ELLIPTIC MEMBRANE: MATHIEU QUANTISATION AND THE SPLITTING OF DOUBLETS

1. Statement

Premises. A flat membrane of uniform density ρ carries a uniform, isotropic tensile stress σ. It has no bending stiffness and no damping, and its transverse displacement obeys the linear wave equation with speed c = √(σ/ρ). The edge is fixed on the ellipse x²/a² + y²/b² = 1, with a > b > 0. A normal mode u(x, y) cos ωt satisfies

∇²u + k²u = 0 inside, u = 0 on the edge, k = ω/c > 0. (1)

Since the edge is smooth and bounded, the modes are smooth up to it, and each k has finitely many independent modes.

The semifocal distance is f = √(a² − b²) and the eccentricity is e = f/a. The mean semi-axis is R = (a + b)/2, and the deformation is ε = (a − b)/(a + b). Hence

a = R(1 + ε), b = R(1 − ε), f² = 4εR², e² = 4ε/(1 + ε)². (2)

Polar coordinates are r, θ. Elliptic coordinates are defined by

x = f cosh ξ cos η, y = f sinh ξ sin η. (3)

The edge is the line ξ = ξ₀, with f cosh ξ₀ = a and f sinh ξ₀ = b. The wavenumber enters through

z = kR, q = k²f²/4 = εz². (4)

Mathieu functions. Introduce the operators

M = −d²/dη² + 2q cos 2η, N = d²/dξ² + 2q cosh 2ξ. (5)

M is self-adjoint on functions of period 2π and preserves parity in η. By Sturm–Liouville theory its eigenvalues λ are simple within each parity. In order of increasing λ, the even eigenfunctions are ce_m(η, q), m = 0, 1, 2, …, and the odd ones are se_m(η, q), m = 1, 2, …. Together they form a complete orthogonal set. By the perturbation theory of simple eigenvalues they are analytic in q near q = 0, where they reduce to cos mη and sin mη.

The modified Mathieu functions are Ce_m(ξ, q) = ce_m(iξ, q) and Se_m(ξ, q) = −i se_m(iξ, q). They solve NF = λF with the λ of the corresponding angular function. Up to a factor, Ce_m is the one even solution of its equation and Se_m the one odd solution of its equation.

Result A (quantisation). Problem (1) has a nonzero solution if and only if, for some m,

Ce_m(ξ₀, q) = 0 or Se_m(ξ₀, q) = 0. (6)

The modes are the linear combinations of those products Ce_m(ξ, q) ce_m(η, q) and Se_m(ξ, q) se_m(η, q) whose radial factor vanishes at ξ₀. The shape fixes ξ₀, so (6) is an equation for q, and each positive root gives k = 2√q/f.

Result B (splitting). Let j be the n-th positive zero of the Bessel function J₁. A circle of radius R has the degenerate pair J₁(jr/R) cos θ and J₁(jr/R) sin θ. On the ellipse these become the cos mode Ce₁ce₁ and the sin mode Se₁se₁. For fixed n and ε → 0 their wavenumbers are

k_c R = j[1 − ε/2 + O(ε²)], k_s R = j[1 + ε/2 + O(ε²)]. (7)

With δk = k_s − k_c and k̄ = (k_s + k_c)/2,

δk/k̄ = (a − b)/(a + b) + O(ε³) = e²/4 + e⁴/8 + O(e⁶). (8)

The second form follows from ε = [1 − √(1 − e²)]/[1 + √(1 − e²)]. The leading term is the same for every n. At small ε the cos mode, which has a nodal line on the minor axis, lies lower. Since ω = ck, the relative splitting in frequency is also given by (8).

Section 3 shows in addition that the levels with m ≠ 1 have no shift of first order in ε at fixed R.

2. First derivation: separation of the differential equation

Step 1. The equation in elliptic coordinates. Equations (3) read x + iy = f cosh(ξ + iη). This map is conformal away from the foci, with squared scale factor

f²|sinh(ξ + iη)|² = (f²/2)(cosh 2ξ − cos 2η).

The Laplacian is ∂²/∂ξ² + ∂²/∂η² divided by this factor. Multiplying (1) by the factor gives

∂²u/∂ξ² + ∂²u/∂η² + 2q(cosh 2ξ − cos 2η)u = 0, that is, Nu = Mu. (9)

Let ξ run from −ξ₀ to ξ₀. The ellipse is then covered twice, because (ξ, η) and (−ξ, −η) are the same point. A mode becomes a smooth function on this strip, of period 2π in η, with u(−ξ, −η) = u(ξ, η).

Step 2. Projection. Define F(ξ) = ∫ u(ξ, η) ce_m(η, q) dη. Here and below, angular integrals run over a full period. Multiply (9) by ce_m and integrate. Self-adjointness moves M onto ce_m, so NF = λF. The substitution η → −η and the symmetry of u show that F is even. Therefore F is a constant multiple of Ce_m. The projection on se_m is odd by the same substitution and is a multiple of Se_m.

The boundary condition makes every projection vanish at ξ₀. By completeness, a nonzero mode has at least one projection that is not identically zero. For that projection (6) holds, and the mode is a combination of the products named in Result A.

Conversely, suppose that (6) holds. The corresponding product solves (9) and vanishes on the edge. Its two factors have the same parity, so it is unchanged by (ξ, η) → (−ξ, −η). It is thus a single-valued function of x and y, smooth across the segment between the foci. At the foci it is bounded, and an isolated singularity of a bounded solution of the Helmholtz equation is removable. The product is therefore a mode, which proves Result A.

Step 3. The angular functions for m = 1. The operator M acts on a harmonic as

M cos pη = p² cos pη + q[cos (p − 2)η + cos (p + 2)η], (10)

and in the same way on sin pη. It couples orders that differ by 2, so ce₁ and se₁ are sums of odd harmonics. Normalise them as

ce₁ = cos η + A₃ cos 3η + A₅ cos 5η + …,
se₁ = sin η + B₃ sin 3η + B₅ sin 5η + ….

With A₁ = B₁ = 1, comparison of coefficients gives

λ − 1 − q = qA₃ for ce₁, λ − 1 + q = qB₃ for se₁,
(λ − p²)A_p = q(A_(p−2) + A_(p+2)) for p = 3, 5, …, (11)

and the last line holds for B_p as well. At q = 0 one has λ = 1, and all coefficients with p ≥ 3 vanish. To first order, (11) then gives λ = 1 + q for ce₁, λ = 1 − q for se₁, and

A₃ = −q/8 + O(q²), B₃ = −q/8 + O(q²). (12)

The higher harmonics have no first-order term, so their sum is O(q²) in the mean-square norm.

Step 4. The radial functions as Bessel series. Put X = kf cosh ξ. Then (dX/dξ)² = X² − 4q, d²X/dξ² = X and 2q cosh 2ξ = X² − 2q, so that

N = (X² d²/dX² + X d/dX + X²) − 4q d²/dX² − 2q.

By Bessel's equation the bracket turns J_p(X) into p²J_p(X). With the identity 4J_p″ = J_(p−2) − 2J_p + J_(p+2), this yields

N J_p(X) = p²J_p(X) − q[J_(p−2)(X) + J_(p+2)(X)]. (13)

For Y = kf sinh ξ one has (dY/dξ)² = Y² + 4q, d²Y/dξ² = Y and 2q cosh 2ξ = Y² + 2q. The terms in q change sign:

N J_p(Y) = p²J_p(Y) + q[J_(p−2)(Y) + J_(p+2)(Y)]. (14)

Compare these with (10), using J₋₁ = −J₁. The operator N acts on the sequence J₁(X), −J₃(X), J₅(X), … as M acts on cos η, cos 3η, cos 5η, …. It acts on J₁(Y), J₃(Y), J₅(Y), … as M acts on sin η, sin 3η, sin 5η, …. Replacing each harmonic in ce₁ or se₁ by its Bessel partner therefore produces a solution of NF = λF. Termwise differentiation is allowed, because the Fourier coefficients of a smooth function fall faster than any power, while J_p and its derivatives are bounded by 1 on the real axis.

The series in X is even in ξ, and the series in Y is odd. For small q each differs from J₁ by O(q), so neither vanishes identically. They are thus nonzero multiples of Ce₁ and Se₁. On the edge X = ka and Y = kb, and (6) becomes

J₁(ka) − A₃J₃(ka) + A₅J₅(ka) − … = 0 (cos mode), (15)

J₁(kb) + B₃J₃(kb) + B₅J₅(kb) + … = 0 (sin mode). (16)

As f → 0 at a fixed point, X and Y tend to kr and η tends to θ. The two modes then tend to J₁(kr) cos θ and J₁(kr) sin θ, which identifies the doublet.

Step 5. The roots at small deformation. Insert ka = z(1 + ε), q = εz² and (12) into (15), and call the left side G:

G(z, ε) = J₁(z(1 + ε)) + (εz²/8) J₃(z(1 + ε)) + O(ε²). (17)

The bound on the remainder follows from Step 3, the Cauchy–Schwarz inequality and Σ J_p² ≤ 1. At a zero j of J₁, the Bessel recurrences give J₁′(j) = −J₂(j) and J₃(j) = 4J₂(j)/j. The zero is simple, so J₂(j) ≠ 0. At z = j, ε = 0,

∂G/∂z = −J₂(j),
∂G/∂ε = −jJ₂(j) + (j/2)J₂(j) = −(j/2)J₂(j).

By the implicit function theorem there is a root z_c(ε), analytic near ε = 0, with z_c(0) = j and slope −(∂G/∂ε)/(∂G/∂z) = −j/2. This is the first half of (7).

The recurrences (11) for the two functions go into each other when q changes sign and B₃, B₅, B₇, … are replaced by −A₃, A₅, −A₇, …. Also, kb = z(1 − ε) is ka with ε reversed. Hence (16) is the equation G(z, −ε) = 0, and

z_s(ε) = z_c(−ε). (18)

This gives the second half of (7). By (18), the difference z_s − z_c is odd in ε and equals jε + O(ε³). The mean is even in ε and equals j + O(ε²). Their ratio is ε + O(ε³), which proves Result B.

3. Second derivation: an integral equation on the edge

Step 1. Reduction to the edge. Parametrise the edge as x = a cos η, y = b sin η. The plane wave w = exp[ik(x cos α + y sin α)] solves the Helmholtz equation for every direction α. Its value on the edge is

K(η, α) = exp(iΦ), Φ = k(a cos η cos α + b sin η sin α). (19)

This kernel is symmetric in η and α. It defines a bounded operator T on square-integrable periodic functions:

(Th)(η) = (1/2π) ∫ K(η, α) h(α) dα. (20)

Let u be a mode, ∂⊥u its outward normal derivative and dℓ the element of arc. Since u vanishes on the edge, Green's second identity for u and w reduces to ∮ w ∂⊥u dℓ = 0. Define g by g(η) dη = ∂⊥u dℓ. Then ∫ K(η, α) g(η) dη = 0 for every α, and the symmetry of K gives Tg = 0.

The function g is not zero. If it were, u continued by zero outside the ellipse would solve the Helmholtz equation in the whole plane. Its Fourier transform, a continuous function, would vanish off the circle of radius k and hence everywhere, so that u = 0.

Conversely, for any h form the superposition

U(x, y) = (1/2π) ∫ exp[ik(x cos α + y sin α)] h(α) dα. (21)

It solves the Helmholtz equation, and its value on the edge is Th. The Jacobi–Anger expansion is

exp(iz cos φ) = Σ_s i^s J_s(z) exp(isφ), (22)

with s running over all integers. It turns (21) into U = Σ_s i^s h_s J_s(kr) exp(isθ), where the h_s are the Fourier coefficients of h. Thus U is nonzero whenever h is nonzero, and every nonzero solution of Th = 0 yields a mode.

The maps u → g and h → U are both linear and one-to-one. The space of modes and the null space of T therefore have the same finite dimension, and every mode has the form (21) with Th = 0.

Step 2. Diagonalisation of T. Write a = f cosh ξ₀ and b = f sinh ξ₀, and regard Φ as a function of η, α and ξ₀ at fixed k and f. With subscripts on Φ denoting derivatives, differentiation of (19) gives Φ_ηη = Φ_αα = −Φ and Φ_ξ₀ξ₀ = Φ, together with

Φ_η² − Φ_α² = k²(a² − b²)(sin²η − sin²α) = 2q(cos 2α − cos 2η),
Φ_η² + Φ_ξ₀² = k²(a² sin²η + b² cos²η) = 2q(cosh 2ξ₀ − cos 2η).

For any of the three variables, the second derivative of K is (iΦ″ − Φ′²)K. Let M_η and M_α be M acting on η and on α, and let N act on ξ₀. The identities above then say that

M_η K = M_α K = NK. (23)

The first equality, with two integrations by parts in (20), shows that MT = TM. Since K(−η, −α) = K(η, α), the operator T also preserves parity. Within one parity the eigenvalues of M are simple, so T maps each Mathieu function to a multiple of itself:

T ce_m = κ_c ce_m, T se_m = κ_s se_m, (24)

where κ_c and κ_s depend on m, q and ξ₀. By completeness, the null space of T is spanned by the Mathieu functions whose κ vanishes.

Step 3. The eigenvalues of T. From (24),

κ_c ∫ ce_m² dη = (1/2π) ∫∫ ce_m(η) K(η, α) ce_m(α) dα dη.

At fixed k and f the function ce_m does not depend on ξ₀. Apply N to both sides, replace NK by M_η K according to (23), and move M onto ce_m(η). The result is Nκ_c = λκ_c, and the same argument applies to κ_s.

Reversing ξ₀ reverses b, which in (19) has the same effect as reversing α. Hence κ_c is even in ξ₀ and κ_s is odd. They are therefore multiples of Ce_m(ξ₀, q) and Se_m(ξ₀, q), with factors independent of ξ₀.

These factors are not zero. With h = ce_m, the wave (21) takes the values κ_c(ξ) ce_m(η) on the confocal ellipse labelled ξ. If κ_c vanished identically, U would vanish on all these ellipses and by continuity everywhere, contrary to Step 1. The same holds for se_m. So T has a null vector if and only if (6) holds, and the waves (21) built on its null vectors are the products of Result A.

Step 4. The Fourier matrix of T. By (2) and (4), the phase is

Φ = z[cos(η − α) + ε cos(η + α)]. (25)

Applying (22) to each of the two terms gives

K = Σ_s Σ_t i^(s+t) J_s(z) J_t(εz) exp[i(s + t)η] exp[−i(s − t)α].

The coefficient of exp(ipη) in T exp(ilη) comes from s + t = p and s − t = l, and it is zero unless p − l is even. Replacing l by −l exchanges s and t. For positive p and l of equal parity, the coefficient of cos pη in T cos lη is therefore i^p D⁺_pl, and that of sin pη in T sin lη is i^p D⁻_pl, where

D±_pl = J_s(z) J_t(εz) ± J_t(z) J_s(εz), s = (p + l)/2, t = (p − l)/2. (26)

At ε = 0 the operator T reduces to an operator T₀ that is diagonal in the harmonics, with entries i^p J_p(z). By (25), the kernel changes by O(ε) uniformly in both angles, so T − T₀ has norm O(ε).

Step 5. The zeros of the eigenvalues. For m ≥ 1 write ce_m = cos mη + v, with v orthogonal to cos mη. Analyticity in q gives v = O(ε) at bounded z. Take the cos mη component of (24). The term T₀v has no such component, and (T − T₀)v is O(ε²). The same reasoning applies to se_m, so

κ = i^m [J_m(z) J₀(εz) ± J₀(z) J_m(εz)] + O(ε²), (27)

with the upper sign for κ_c and the lower for κ_s.

For m = 1 use J₀(εz) = 1 + O(ε²) and J₁(εz) = εz/2 + O(ε³). The condition κ = 0 becomes

J₁(z) ± (εz/2) J₀(z) + O(ε²) = 0. (28)

At a zero of J₁ one has J₁′(j) = J₀(j) ≠ 0. The implicit function theorem gives one analytic root for each sign, and to first order J₀(j)(z − j ± εj/2) = 0. Thus z = j(1 ∓ ε/2) + O(ε²), with the minus sign for the cos mode. This is (7).

Finally, shift both η and α by π/2. This reverses ε in (25), reverses q in M, and exchanges the first cosine and sine harmonics. Hence κ_s(z, ε) = κ_c(z, −ε) for m = 1. The difference of the two roots is odd in ε and their mean is even, so their ratio is ε + O(ε³). This proves Result B.

Other values of m. For m ≥ 2 the factor J_m(εz) in (27) is O(ε²), and the condition is J_m(z) + O(ε²) = 0. For m = 0 the diagonal element of T is J₀(z)J₀(εz), which gives the same form. The positive zeros of J_m are simple, so these levels move by O(ε²) at fixed R. The doublets with m = 1 are thus the only ones that split in first order.

4. Numerical values and a model drum

Take the lowest doublet, with j = 3.83171. The table lists the zeros near j of the determinants of D⁺ and D⁻ in (26), truncated to p, l = 1, 3, 5.

ε | e | k_c R | k_s R | δk/k̄ | e²/4
0.01 | 0.1980 | 3.81304 | 3.85136 | 0.009999 | 0.009803
0.05 | 0.4259 | 3.74818 | 3.94006 | 0.049916 | 0.045351
0.1 | 0.5750 | 3.68893 | 4.07451 | 0.099334 | 0.082645

In each row the cos mode is lower, and δk/k̄ differs from ε by less than ε³. By (2), ε exceeds e²/4 by the factor (1 + ε)², so the form in ε and the leading term in e separate as the deformation grows.

The scaled wavenumber kR of the lowest doublet is plotted against ε at fixed R, with the first-order result (7) as lines and the tabulated roots as points. The two branches leave the circular value j = 3.83171 with opposite slopes, the cos mode downward and the sin mode upward. As ε grows, both roots rise above their lines by nearly the same amount, because by (18) the second-order shift is common to the two modes and cancels from their difference.

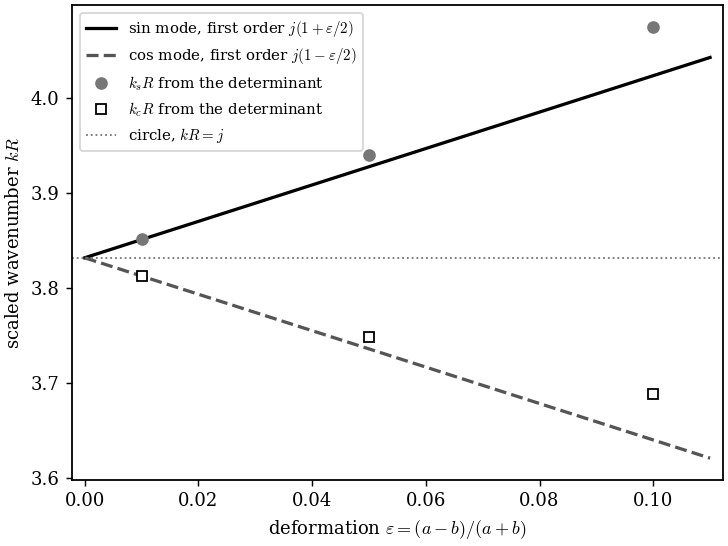

The last row also serves to compare the two derivations. Its roots correspond to q = 1.361 for the cos mode and q = 1.660 for the sin mode. With the coefficients from (11) at these values, the series (15) and (16), cut after J₇, have zeros at ka = 4.05782 and kb = 3.66706. These agree with k_c a and k_s b from the determinants to a relative accuracy of 10⁻⁶.

As a model of a silicon nitride drum, take a membrane obeying the premises of Section 1, with an assumed stress σ = 1 GPa and an assumed density ρ = 3000 kg/m³. The wave speed of the model is c = 577 m/s. Let R = 100 µm and ε = 0.01, so that a = 101 µm and b = 99 µm.

The frequency of a mode is cz/(2πR). A circular drum of radius R has its lowest doublet at 3.5209 MHz. The first row of the table puts the cos mode of the elliptical drum at 3.5037 MHz and the sin mode at 3.5389 MHz. Their separation is 35.211 kHz. The first-order value from (7), which is ε times the circular frequency, is 35.209 kHz. These frequencies belong to the model. The assumed stress and density cancel from the relative splitting, which depends on the shape alone.

5. What each route assumes

Both routes start from problem (1), and so from uniform density, uniform isotropic stress, linear motion, no bending stiffness, no damping and a fixed elliptical edge. Both use the properties of M listed in Section 1: completeness, simple eigenvalues within each parity, and analyticity in q. Neither uses a step of the other.

The first route works in the interior. It needs a coordinate system in which the equation separates and the edge is a coordinate line. It needs single-valuedness across the segment between the foci, which pairs Ce_m with ce_m and Se_m with se_m, and the removability of the singularities at the foci. For the splitting it uses the explicit coefficient −q/8 in (12), Bessel's equation and the Bessel recurrences. The slope −j/2 appears there as the sum of −j from the lengthened semi-axis and +j/2 from the admixed third harmonic.

The second route works on the edge. It needs Green's identity, the uniqueness of the Fourier transform and the Jacobi–Anger expansion. It does not transform the Laplacian: the product form of the modes follows from the identities (23) for the kernel. For the splitting it needs the estimate v = O(ε), but no value of any Mathieu coefficient. The splitting comes there from the single matrix element J₀(z)J₁(εz), which couples exp(iη) to exp(−iη).

In both routes, Result A holds for every a > b > 0. Result B is an expansion about ε = 0 at fixed n. The Mathieu functions are expanded in q, which is εj² to leading order, so the limit taken is εj² → 0, and the constants in the remainders of (7) and (8) may depend on n.